Dear colleague,

You cut a circular submodel of radius $R$ out of a die model that contains no crack, put a central crack of length $2a$ into it, and load the cut with the data of the uncracked model. For antiplane shear the stress intensity factor then comes out wrong by a fraction $a^2/(2R^2)$ to leading order: too low if the displacement is frozen, too high if the traction is frozen. One assumption behind this pair of errors is elastic isotropy. Below I drop it for silicon.

\textbf{Premises.} The crack occupies $|x|<a$, $y=0$, with traction-free faces and its front along $z$. The reference is the same crack in an unbounded crystal under uniform remote stress $\sigma_{yz}=\tau$. With $K=\lim_{x\to a^+}\sqrt{2\pi(x-a)}\,\sigma_{yz}(x,0)$, the reference value is $K_\infty=\tau\sqrt{\pi a}$. The crystal is linear elastic and homogeneous, and $a\ll R$.

Take the front parallel to $[1\bar10]$, with $x$ along $[110]$ and $y$ along $[001]$, so that the crack plane is $(001)$. The mirror planes normal to $[1\bar10]$ and $[001]$ decouple the antiplane displacement $w$ from the in-plane ones and leave two shear moduli:
\begin{equation}
\sigma_{xz}=\mu_x\,\partial_x w,\quad \sigma_{yz}=\mu_y\,\partial_y w,\quad
\mu_x=\tfrac12(C_{11}-C_{12}),\quad \mu_y=C_{44}.
\end{equation}
Equilibrium, $\mu_x\partial_x^2w+\mu_y\partial_y^2w=0$, is solved by
\begin{equation}
w=\frac{\operatorname{Im}F(\zeta)}{\sqrt{\mu_x\mu_y}},\qquad
\zeta=x+i\kappa y,\qquad \kappa=\sqrt{\mu_x/\mu_y},
\end{equation}
with $\sigma_{yz}=\operatorname{Re}F'$ and $\sigma_{xz}=\kappa\operatorname{Im}F'$. Along a counterclockwise cut the traction force per unit thickness on an arc element is $\sigma_{xz}\,dy-\sigma_{yz}\,dx=-d\operatorname{Re}F$. Frozen displacement therefore prescribes $\operatorname{Im}F=\tau\operatorname{Im}\zeta$. Frozen traction prescribes $\operatorname{Re}F=\tau\operatorname{Re}\zeta$, the additive constant being zero by left-right symmetry.

\textbf{Where isotropy enters.} The reference solution is
\begin{equation}
F_\infty=\tau\sqrt{\zeta^2-a^2}=\tau\left(\zeta-\frac{a^2}{2\zeta}+\dots\right).
\end{equation}
Its second term violates the frozen data. To leading order a field $G$, regular throughout the disc, must repair this on the cut:
\begin{equation}
\operatorname{Im}G=\frac{\tau a^2}{2}\operatorname{Im}\frac1\zeta
\ \text{(displacement)},\qquad
\operatorname{Re}G=\frac{\tau a^2}{2}\operatorname{Re}\frac1\zeta
\ \text{(traction)}.
\label{eq:repair}
\end{equation}
The crack responds to the extra stress $G'(0)$, so $K/K_\infty=1+G'(0)/\tau$.

If $\kappa=1$, then $|\zeta|=R$ on the cut and $1/\zeta=\bar\zeta/R^2$. The repair is a uniform stress, $G=\mp\tau a^2\zeta/(2R^2)$, with the upper sign for displacement. This gives the two equal and opposite errors. If $\kappa\neq1$, the circle in the $(x,y)$ plane is an ellipse in the $\zeta$ plane, and this step fails.

\textbf{The correction.} Put
\begin{equation}
q=\frac{1-\kappa}{1+\kappa},\qquad s=e^{i\theta},\qquad
\zeta=\frac{R}{1+q}\left(s+\frac qs\right)\ \text{on the cut}.
\end{equation}
Since $|q|<1$, expansion gives
\begin{equation}
\frac1\zeta=\frac{1+q}{R}\sum_{k=0}^{\infty}(-q)^k s^{-n},\qquad n=2k+1.
\end{equation}
Regular fields are built from the polynomials $P_n(u)$ defined by $P_n(s+q/s)=s^n+(q/s)^n$, with $u=(1+q)\zeta/R$. On the cut,
\begin{equation}
\operatorname{Im}P_n=(1-q^n)\sin n\theta,\qquad
\operatorname{Re}P_n=(1+q^n)\cos n\theta .
\end{equation}
Matching \eqref{eq:repair} harmonic by harmonic yields
\begin{equation}
G=\mp\frac{\tau a^2(1+q)}{2R}\sum_{k=0}^{\infty}\frac{(-q)^k}{1\mp q^n}\,P_n(u).
\end{equation}
For the slope at the centre, differentiate the definition of $P_n$:
\begin{equation}
P_n'(u)=n\,\frac{s^n-(q/s)^n}{s-q/s}.
\end{equation}
At $u=0$ one has $q/s=-s$ and $s^2=-q$, so $P_n'(0)=n(-q)^k$ for odd $n$. Hence
\begin{equation}
\frac{K}{K_\infty}=1\mp\frac{a^2}{2R^2}\,S_\mp,\qquad
S_\mp=(1+q)^2\sum_{k=0}^{\infty}\frac{(2k+1)\,q^{2k}}{1\mp q^{2k+1}} .
\label{eq:result}
\end{equation}
To first order in $q$ the term $k=0$ suffices:
\begin{equation}
S_-=1+3q+O(q^2),\qquad S_+=1+q+O(q^2).
\end{equation}
The frozen-displacement error is thus three times as sensitive to weak anisotropy as the frozen-traction error. The mean of the two runs, free of error at order $a^2/R^2$ in an isotropic solid, now keeps the relative error $-q\,a^2/(2R^2)$ to first order in $q$.

\textbf{Your crack.} The compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. They give $\kappa=0.800$ and $q=0.111$. The crack length is $2a=10$~$\mu$m, and I assume a cut radius $R=25$~$\mu$m.

A crack on $(110)$ with its front parallel to the same direction interchanges $\mu_x$ and $\mu_y$. This replaces $\kappa$ by $1/\kappa$ and $q$ by $-q$. The table lists the size of the leading error in per cent of $K_\infty$; frozen displacement gives a deficit, frozen traction an excess.

\begin{center}
\begin{tabular}{lcccc}
 & \multicolumn{2}{c}{crack on $(001)$} & \multicolumn{2}{c}{crack on $(110)$}\\
 & displ. & traction & displ. & traction\\
\hline
isotropic & 2.00 & 2.00 & 2.00 & 2.00\\
first order in $q$ & 2.67 & 2.22 & 1.33 & 1.78\\
full series in $q$ & 2.87 & 2.32 & 1.48 & 1.84
\end{tabular}
\end{center}

For the $(001)$ crack with frozen displacement, the first correction adds 0.668 percentage points to the isotropic deficit, and the full series adds 0.873. Averaging the two $(001)$ runs leaves a deficit of 0.278\,\%. On $(110)$ both errors shrink instead.

Truncating the series in \eqref{eq:result} at first order in $q$ replaces the curves $S_\mp(q)$ by their tangents at $q=0$, and the plot shows both, with vertical lines at $q=0.111$ and $q=-0.111$ for the two silicon cracks. The factors $S_\mp$ belong to the leading order in $a/R$ and do not depend on the cut radius. The tangent for frozen displacement is the steeper one, and away from $q=0$ both full curves lie above their tangents, so the first-order estimate is too small for either crack.

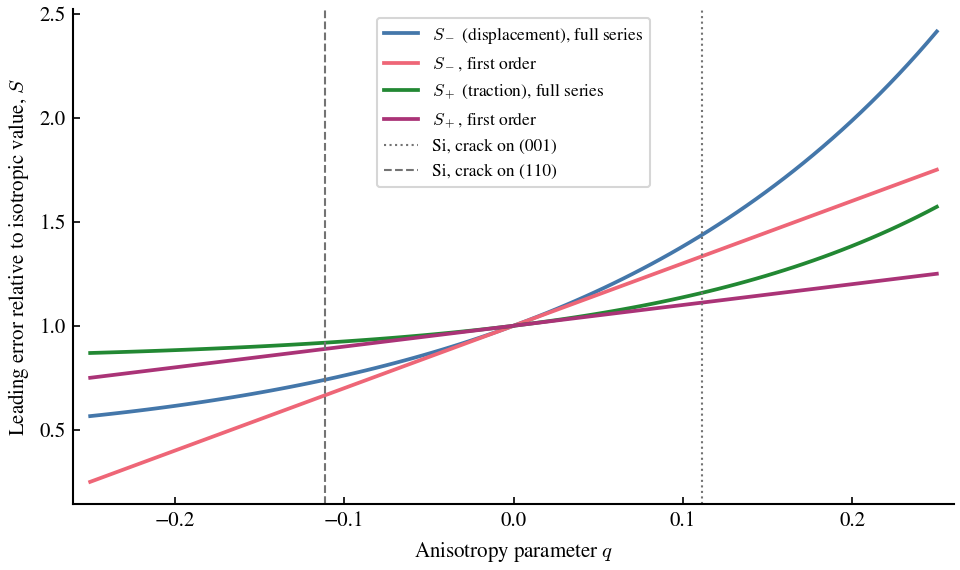

To check the expansion in $a/R$, I also solved the $(001)$ submodel at its finite crack length. The form
\begin{equation}
F=\tau\sqrt{\zeta^2-a^2}\,\sum_{m=0}^{9}c_m\zeta^{2m},\qquad
\frac{K}{K_\infty}=\sum_{m=0}^{9}c_m a^{2m},
\end{equation}
with real $c_m$ leaves the crack faces free of traction. The coefficients follow from the frozen data at ten angles, the midpoints of equal intervals in the first quadrant. The result is a deficit of 2.76\,\% for frozen displacement and an excess of 2.34\,\% for frozen traction.

\textbf{What to do with the cut.} The derivation also shows how to restore the simple rule. Replace the circle by the ellipse $x^2+\kappa^2y^2=R^2$. Then $|\zeta|=R$ on the cut, $1/\zeta=\bar\zeta/R^2$ holds again, and the leading errors return to $\mp a^2/(2R^2)$. For your $(001)$ crack this means keeping the semi-axis $R$ along the crack and taking $R/\kappa=31.3$~$\mu$m normal to it. The mean of the two runs is then again free of error at order $a^2/R^2$.